\section*{Mean edge position over a finite gate width: the two-level edge}

\subsection*{1. Setting and conventions}

A straight photoresist line runs along $y$. One of its edges sits at $x(y)$, measured from the ensemble mean, so $\langle x\rangle=0$. Angle brackets denote the average over an ensemble of statistically identical lines. The edge is stationary along $y$, with autocovariance
\begin{equation}
C(u)=\langle x(y)\,x(y+u)\rangle=s^2e^{-|u|/q}.
\label{eq:C}
\end{equation}
Here $s$ is the standard deviation of the edge position and $q$ the correlation length.

A gate of width $L$ takes a segment of length $L$ along $y$. For that segment define the mean position and the variance about it:
\begin{equation}
m=\frac1L\int_0^L x\,dy,\qquad
w=\frac1L\int_0^L (x-m)^2\,dy .
\label{eq:mw}
\end{equation}
The claim has two parts:
\begin{equation}
V(L)\equiv\langle m^2\rangle=\frac{2s^2q}{L}\left[1-\frac qL\left(1-e^{-L/q}\right)\right],
\qquad \langle w\rangle=s^2-V(L).
\label{eq:claim}
\end{equation}

Numbers below refer to a model metrology line of length 1000 nm, with assumed $s=$ 1.5 nm and assumed $q=$ 20 nm.

\subsection*{2. The smallest edge with this autocovariance}

An edge with one allowed position has $s=0$. The smallest number of levels for $s>0$ is therefore two. Take $x=+s$ or $x=-s$, each with probability $1/2$ at $y=0$. Along $y$ the edge flips between the levels with probability $g\,dy$ in each interval $dy$, independently of earlier flips.

The number $n$ of flips in a distance $u>0$ is Poisson distributed with mean $gu$, and $x(y)x(y+u)=s^2(-1)^n$. Hence
\begin{equation}
C(u)=s^2e^{-gu}\sum_{n=0}^{\infty}\frac{(-gu)^n}{n!}=s^2e^{-2gu}.
\label{eq:flip}
\end{equation}
This is \eqref{eq:C} with
\begin{equation}
g=\frac1{2q}.
\end{equation}
The mean distance between flips is $1/g=2q$, which is 40 nm for the model line.

\subsection*{3. Closed solution with a $2\times2$ matrix}

Let $A(y)=\int_0^y x\,dy'$, so that $m=A(L)/L$. Let $u_\pm(y)$ be the average of $e^{kA(y)}$ restricted to edges that are at $\pm s$ at the point $y$. In a step $dy$ the exponential grows by the factor $1\pm ks\,dy$, and flips exchange the two groups:
\begin{equation}
\frac{d}{dy}\begin{pmatrix}u_+\\u_-\end{pmatrix}
=(-g\,\mathbf 1+K)\begin{pmatrix}u_+\\u_-\end{pmatrix},\qquad
K=\begin{pmatrix}ks&g\\g&-ks\end{pmatrix},\qquad u_\pm(0)=\tfrac12 .
\end{equation}
Squaring gives $K^2=\Omega^2\mathbf 1$ with $\Omega=\sqrt{g^2+k^2s^2}$. The exponential series then splits into even and odd powers:
\begin{equation}
e^{(-g\mathbf 1+K)L}=e^{-gL}\left[\mathbf 1\cosh\Omega L+\frac{K}{\Omega}\sinh\Omega L\right].
\end{equation}
The entries of $K$ sum to $2g$. Adding $u_+$ and $u_-$ at $y=L$ gives the generating function
\begin{equation}
G(k)=\langle e^{kA(L)}\rangle=e^{-gL}\left[\cosh\Omega L+\frac g\Omega\sinh\Omega L\right].
\label{eq:G}
\end{equation}

$G$ is even in $k$, so $\langle A\rangle=0$ and $\langle A^2\rangle=G''(0)$. Since $k$ enters through $\Omega^2=g^2+k^2s^2$,
\begin{equation}
G''(0)=\frac{s^2}{g}\left.\frac{\partial G}{\partial\Omega}\right|_{\Omega=g}
=\frac{s^2}{g}\left[L-\frac{1-e^{-2gL}}{2g}\right].
\label{eq:G2}
\end{equation}
In the derivative, $g$ is held fixed where it appears explicitly. Divide by $L^2$ and insert $g=1/(2q)$:
\begin{equation}
V(L)=\frac{2s^2q}{L}\left[1-\frac qL\left(1-e^{-L/q}\right)\right].
\label{eq:V2}
\end{equation}

\textbf{Check by moments.} Let $B(y)=\langle A(y)x(y)\rangle$. In a step $dy$, the growth of $A$ adds $s^2dy$. A flip reverses the sign of $Ax$ and so contributes $-2gB\,dy$. Thus
\begin{equation}
B'=s^2-\frac Bq,\qquad B(0)=0,\qquad B(y)=s^2q\left(1-e^{-y/q}\right).
\end{equation}
Because $d\langle A^2\rangle/dy=2B$, integration from $0$ to $L$ gives $L^2V(L)$ with $V$ as in \eqref{eq:V2}.

\subsection*{4. Variance within the segment}

Let $f$ be the fraction of the segment at $+s$. Then $m=s(2f-1)$. Since $x^2=s^2$ at every point,
\begin{equation}
w=s^2-m^2=4s^2f(1-f).
\label{eq:each}
\end{equation}
The sum $w+m^2=s^2$ holds in each segment, before any averaging. The average gives $\langle w\rangle=s^2-V(L)$, the second part of the claim.

\subsection*{5. General statement}

Drop the two levels. Keep $\langle x\rangle=0$, stationarity and the autocovariance \eqref{eq:C}. Then
\begin{equation}
V(L)=\frac1{L^2}\int_0^L\!\!\int_0^L C(y-y')\,dy\,dy'
=\frac2{L^2}\int_0^L(L-u)\,C(u)\,du .
\label{eq:gen}
\end{equation}
The weight $2(L-u)\,du$ is the area of the square in which $|y-y'|$ lies between $u$ and $u+du$. Integration by parts gives
\begin{equation}
\int_0^L(L-u)e^{-u/q}\,du=qL-q^2\left(1-e^{-L/q}\right),
\end{equation}
which reproduces \eqref{eq:V2}. For the second part, expand the square in \eqref{eq:mw}:
\begin{equation}
w=\frac1L\int_0^Lx^2\,dy-m^2,\qquad \langle w\rangle=s^2-V(L).
\end{equation}

Comparison:
\begin{itemize}
\item \emph{Shared.} $V$ and $\langle w\rangle$ depend on the edge through $C(u)$ alone. The two-level edge has the required $C(u)$, so it gives both results without approximation.
\item \emph{Specific to two levels.} The relation $w+m^2=s^2$ in each segment uses $x^2=s^2$. The general derivation gives it for the averages.
\item \emph{Not fixed by $C(u)$.} The probability distribution of $m$; see Section 8.
\end{itemize}

\subsection*{6. Limits}

Put $a=L/q$ and $\rho(a)=V/s^2$. From \eqref{eq:gen} with $u=Lt$,
\begin{equation}
\rho(a)=2\int_0^1(1-t)e^{-at}\,dt=\frac2a\left[1-\frac{1-e^{-a}}a\right].
\label{eq:rho}
\end{equation}
The integrand falls with $a$ at each $t$ between $0$ and $1$, so $\rho$ falls steadily as the gate is widened.
\begin{align}
a\to0:&\quad \rho=1-\frac a3+\frac{a^2}{12}-\dots\\
a\to\infty:&\quad a\rho\to2,\qquad V\to\frac{2s^2q}{L}.
\end{align}
A short segment moves as a whole: its variance appears in $m$, and $\langle w\rangle\to0$. A long segment averages like $L/(2q)$ independent positions. The bracket in \eqref{eq:rho} is less than 1 for finite $a$, so $2s^2q/L$ is an upper bound on $V$.

The passage from the short-segment limit to the long-segment limit of \eqref{eq:rho} is plotted as $V/s^2$ and $\langle w\rangle/s^2$ against $L/q$, together with the upper bound $2q/L$; in these scaled quantities the curves hold for any $s>0$ and $q$. The variance moves from the segment mean to the interior of the segment, with equal shares at $L/q=$ 2.56. The bound lies far above $V/s^2$ for short segments and merges with it for long ones.

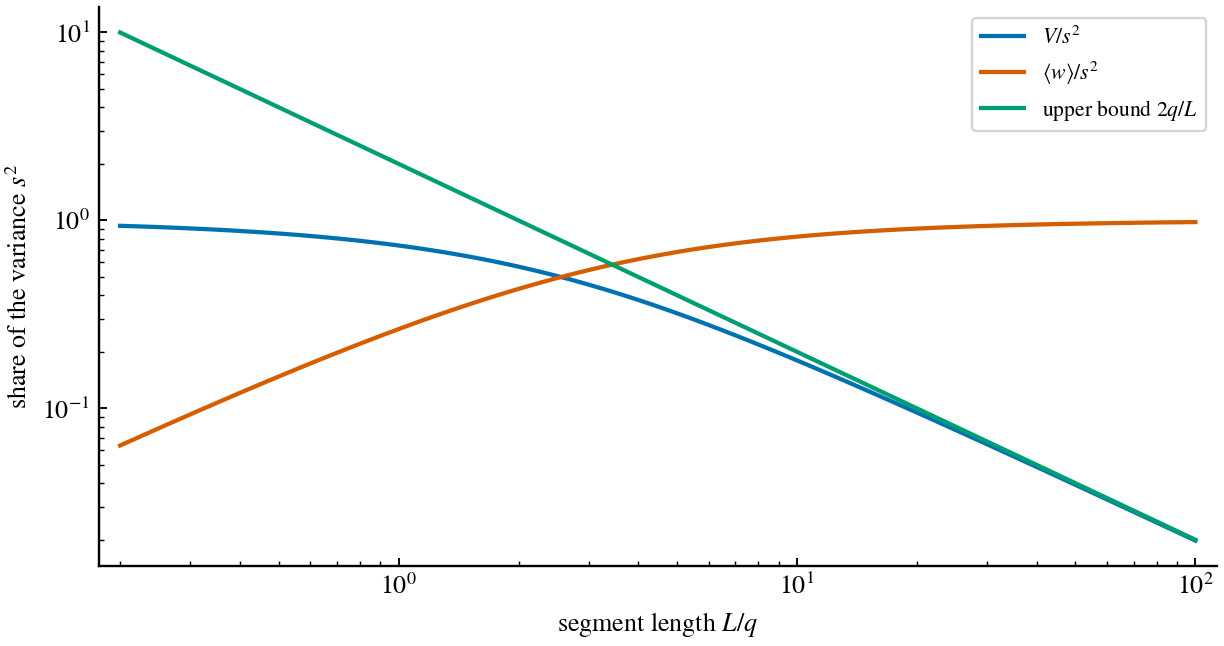

\subsection*{7. Numbers for the model line}

Two gate widths are compared with the full line. The last two columns are root-mean-square values, $\sqrt V$ and $\sqrt{\langle w\rangle}$.

\begin{center}
\begin{tabular}{ccccc}
$L$ (nm) & $L/q$ & $V/s^2$ & $\sqrt V$ (nm) & $\sqrt{\langle w\rangle}$ (nm)\\
\hline
50 & 2.50 & 0.506 & 1.07 & 1.05\\
200 & 10 & 0.180 & 0.636 & 1.36\\
1000 & 50 & 0.0392 & 0.297 & 1.47
\end{tabular}
\end{center}

\textbf{Cutting the line into gates.} Divide the line into $N$ adjoining gates of width $\ell$, so $L=N\ell$. Let $m_j$ be the gate means and $M$ their average, which is the mean of the line. Then
\begin{equation}
\left\langle\frac1N\sum_{j=1}^N(m_j-M)^2\right\rangle
=\left\langle\frac1N\sum_{j=1}^Nm_j^2\right\rangle-\langle M^2\rangle=V(\ell)-V(L).
\end{equation}
The variance within the line therefore splits into a part within gates and a part among gates:
\begin{equation}
s^2-V(L)=\left[s^2-V(\ell)\right]+\left[V(\ell)-V(L)\right].
\end{equation}
For $N=$ 20 gates of 50 nm, the left side is 2.16 nm$^2$. The parts on the right are 1.11 nm$^2$ within gates and 1.05 nm$^2$ among gates.

\subsection*{8. Same variance, different distribution}

In the two-level model $|m|=s$ requires a segment without a flip, hence
\begin{equation}
P_2(|m|=s)=e^{-gL}=e^{-L/(2q)}.
\end{equation}
Now take a Gaussian edge with the same $C(u)$. Its segment mean is a linear functional of a Gaussian process, so $m$ is Gaussian with variance $V$, and
\begin{equation}
P_{\mathrm G}(|m|\ge s)=\operatorname{erfc}\left(\frac{s}{\sqrt{2V}}\right).
\end{equation}
For the 50 nm gate, $P_2=$ 0.287 and $P_{\mathrm G}=$ 0.160. Both edges have the same $V$. A yield limit placed on $|m|$ thus needs the distribution of $m$ in addition to \eqref{eq:claim}.

\subsection*{9. Problems with solutions}

\textbf{Problem 1.} The left and right edges each have autocovariance $C(u)$, and their cross-covariance is $c\,C(u)$. Find the variance of the mean linewidth over $L$.

\emph{Solution.} The mean linewidth deviates from its ensemble mean by $m_R-m_L$. Each term has variance $V$, and their covariance is $cV$. Hence
\begin{equation}
\langle(m_R-m_L)^2\rangle=2(1-c)V(L).
\end{equation}
For uncorrelated edges, $c=0$, the standard deviation at 50 nm gate width is 1.51 nm.

\textbf{Problem 2.} A made-up reading, averaged over many segments and taken as $\langle w\rangle$, is 2.0 nm$^2$. Find $s$ if the segments are (a) 1000 nm and (b) 50 nm long, with the assumed $q$ above.

\emph{Solution.} From $\langle w\rangle=s^2(1-\rho)$,
\begin{equation}
s=\sqrt{\frac{\langle w\rangle}{1-\rho(L/q)}} .
\end{equation}
This gives (a) 1.44 nm and (b) 2.01 nm. The shorter segment needs the larger correction because more of its variance sits in $m$.

\textbf{Problem 3.} Recover $V(N\ell)$ from the covariances of the gate means.

\emph{Solution.} Let $a=\ell/q$. For two gates $d\ge1$ places apart the double integral of $C$ factorises:
\begin{equation}
c_d=\langle m_jm_{j+d}\rangle=s^2\,\frac{2\cosh a-2}{a^2}\,e^{-da}.
\end{equation}
There are $N-d$ such pairs, each counted twice in $\langle M^2\rangle$:
\begin{equation}
V(N\ell)=\frac{V(\ell)}N+\frac2{N^2}\sum_{d=1}^{N-1}(N-d)\,c_d .
\end{equation}
For the model line the sum gives $V/s^2=$ 0.0392, in agreement with the last row of the table. Treating the gates as independent would give 0.0253, which is too small because every $c_d$ is positive.